# Where does the 6 in the large-deflection bend correction come from?

**Question.** I break thin power dies in three-point bending. The die is 0.1 mm thick, the contact span is $L=$ 6 mm, and the centre sinks by a visible fraction of the span before fracture. For frictionless supports I was given the central moment

$$M=\frac{FL}{4}\left[1+6\left(\frac{w}{L}\right)^2\right],$$

with $F$ the central force and $w$ the central deflection. Why 6? Is there a toy model, small enough to solve by hand, in which this formula holds without any expansion?

---

**Answer.** Yes: three rigid bars joined by two spring hinges, with the hinges at a distance $L/3$ from the supports. For a continuous elastic strip the same formula is the expansion to second order in $w/L$.

**Conventions.** The contacts stay at $x=\pm L/2$, and the strip can slide over them. Deflection $w$ is positive downward, $\theta$ is the inclination of the strip at a contact, and $M$ is positive when it stretches the lower face. Thickness is neglected in the geometry until the last section. Weight is neglected throughout.

## Statics gives the form of the correction

A frictionless support pushes at right angles to the strip. Its vertical component is $F/2$ by symmetry, so its horizontal component, directed inward, is

$$H=\frac F2\tan\theta .$$

The contact lies $L/2$ to the side of the centre and $w$ above it. Both components bend the strip in the same sense:

$$M=\frac F2\,\frac L2+Hw=\frac{FL}{4}\left[1+2\,\frac wL\tan\theta\right].\tag{1}$$

This holds at any deflection with $\theta<\pi/2$. The elastic behaviour enters through the relation between $\theta$ and $w$.

## The smallest model

Take a symmetric chain with a rigid, horizontal middle bar and a hinge at each of its ends. Each hinge is a horizontal distance $d$ from the nearer support. The middle bar keeps its length and stays horizontal, so $d$ does not change under load. The outer bars overhang the supports far enough to stay in contact. Then

$$\tan\theta=\frac wd,\qquad M=\frac{FL}{4}\left[1+\frac{2L}{d}\left(\frac wL\right)^2\right].$$

A single central hinge is the case $d=L/2$ and gives the coefficient 4. The coefficient 6 requires $d=L/3$, hence two hinges. This is the smallest symmetric hinge chain that does the job, and it has one degree of freedom.

Now let each hinge have a torsional spring of stiffness $k$. The stored energy is $U=k\theta^2$, with $w=(L/3)\tan\theta$. Equilibrium requires $F=dU/dw$:

$$F=\frac{6k}{L}\,\theta\cos^2\theta,\qquad \theta=\arctan\frac{3w}{L}.\tag{2}$$

The moment in each hinge is $k\theta=FL/(6\cos^2\theta)$. From the hinge to the centre, the vertical force $F/2$ acts over a further $L/6$, so

$$M=k\theta+\frac{FL}{12}=\frac{FL}{4}+\frac{FL}{6}\tan^2\theta=\frac{FL}{4}\left[1+6\left(\frac wL\right)^2\right].$$

No expansion was made.

## Why a continuous strip also gives 6

Let the strip have bending stiffness $EI$. At small slopes its curvature rises linearly from zero at a support to its maximum at the centre. With $x'$ the distance from the support,

$$\theta=\int_0^{L/2}\frac{Fx'}{2EI}\,dx'=\frac{FL^2}{16EI},\qquad w=\int_0^{L/2}\frac{Fx'^2}{2EI}\,dx'=\frac{FL^3}{48EI}.$$

Thus $w=\theta L/3$. The length $L/3$ is the distance from the support to the centroid of the triangular curvature diagram, and the model puts all the bending of each half at that point. Inserting $\tan\theta=3w/L$ into (1) gives the coefficient 6.

## Comparison at finite deflection

For an inextensible, unshearable strip, let $\psi(s)$ be the tangent angle at arc length $s$ from the centre, and let $R=F/(2\cos\theta)$ be the support force. Moment balance reads $EI\psi''=-R\cos(\theta-\psi)$. Since $\psi'=0$ at the contact, one integration gives

$$\tfrac12EI\psi'^2=R\sin(\theta-\psi).$$

Integrating $\cos\psi\,ds$ and $\sin\psi\,ds$ over half the strip then yields

$$\frac wL=\frac{B}{2A},\qquad J=\int_0^\theta\sqrt{\sin u}\,du,$$

$$A=2\cos\theta\sqrt{\sin\theta}+J\sin\theta,\qquad B=2\sin^{3/2}\theta-J\cos\theta .$$

For small $\theta$, $J=\theta^{3/2}(2/3-\theta^2/42+\dots)$, so $w/L=(\theta/3)(1+\theta^2/7+\dots)$. Inverting this and using (1),

$$\frac{4M}{FL}=1+6\left(\frac wL\right)^2+\frac{72}{7}\left(\frac wL\right)^4+\dots$$

The model and the strip agree through second order and part at fourth order. Here are three chosen end angles of the strip, with the model evaluated at the same $w/L$:

| Strip end angle $\theta$ (rad) | $w/L$ | $4M/(FL)$, hinge model | $4M/(FL)$, continuous strip |
|---|---|---|---|
| 0.15 | 0.0502 | 1.01510 | 1.01516 |
| 0.3 | 0.1013 | 1.06158 | 1.06267 |
| 0.6 | 0.2109 | 1.26697 | 1.28862 |

In these rows the continuous strip has the larger moment.

The plot below shows $4M/(FL)$ against $w/L$ for the continuous strip and the hinge model; in this scaled form neither curve depends on the stiffness or the span. The two run together at small deflection, and the strip's curve rises progressively above the model's as $w/L$ grows.

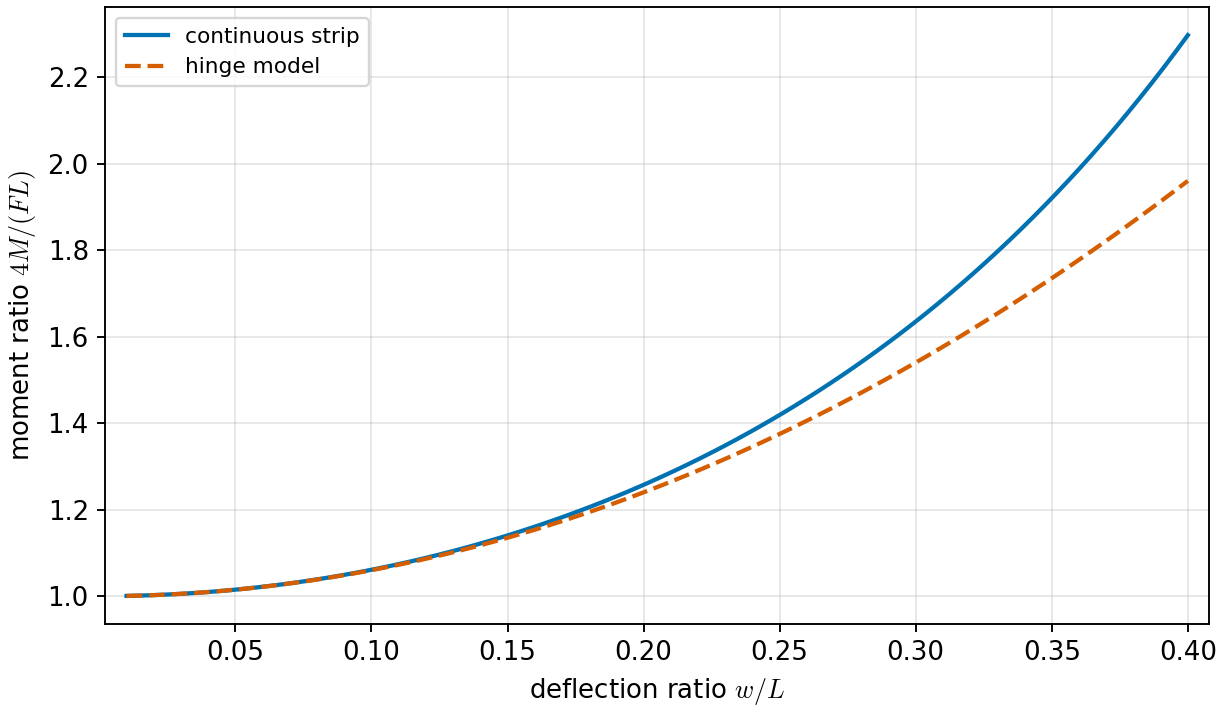

## Numbers for a model die

Take your thickness $h$ and span, a width $b=$ 5 mm, a deflection $w=$ 0.3 mm, and an assumed Young's modulus $E=$ 400 GPa. With $I=bh^3/12$, the model has the small-deflection stiffness of the strip, $48EI/L^3$, if $k=8EI/(3L)$. The results belong to this model die, not to a particular material.

- The deflection ratio is $w/L=$ 0.0500, and the outer bars are inclined by 8.53°.
- Equation (2) gives $F=$ 10.8 N.
- The uncorrected moment $FL/4$ is 16.179 N mm.
- The hinge model gives $M=$ 16.422 N mm, an increase of 1.50 %.

## From moment to strength

For stress, the finite thickness matters in two ways. The contact is on the lower face, so the lever arm of $H$ about the middle of the central section is $w-h/2$, where $w$ is the drop of that midpoint. In addition, $H$ compresses the section. For linear elastic bending, uniform across the width, the tensile stress at the lower face is

$$\sigma=\frac{6}{bh^2}\left[\frac{FL}{4}+H\left(w-\frac h2\right)\right]-\frac{H}{bh}.$$

With the leading-order value $H=3Fw/(2L)$ this becomes

$$\sigma=\frac{3FL}{2bh^2}\left[1+6\left(\frac wL\right)^2-4\,\frac hL\,\frac wL\right],$$

to second order in the small ratios $w/L$ and $h/L$ taken together.

If the pair $F,w$ above is read as the fracture point, the uncorrected strength is 1.942 GPa. The deflection term alone raises it to 1.971 GPa, and including the thickness term gives 1.964 GPa. The thickness term cancels a fraction $2h/(3w)=$ 0.222 of the deflection correction. For this die, keep both terms when converting the breaking force to strength.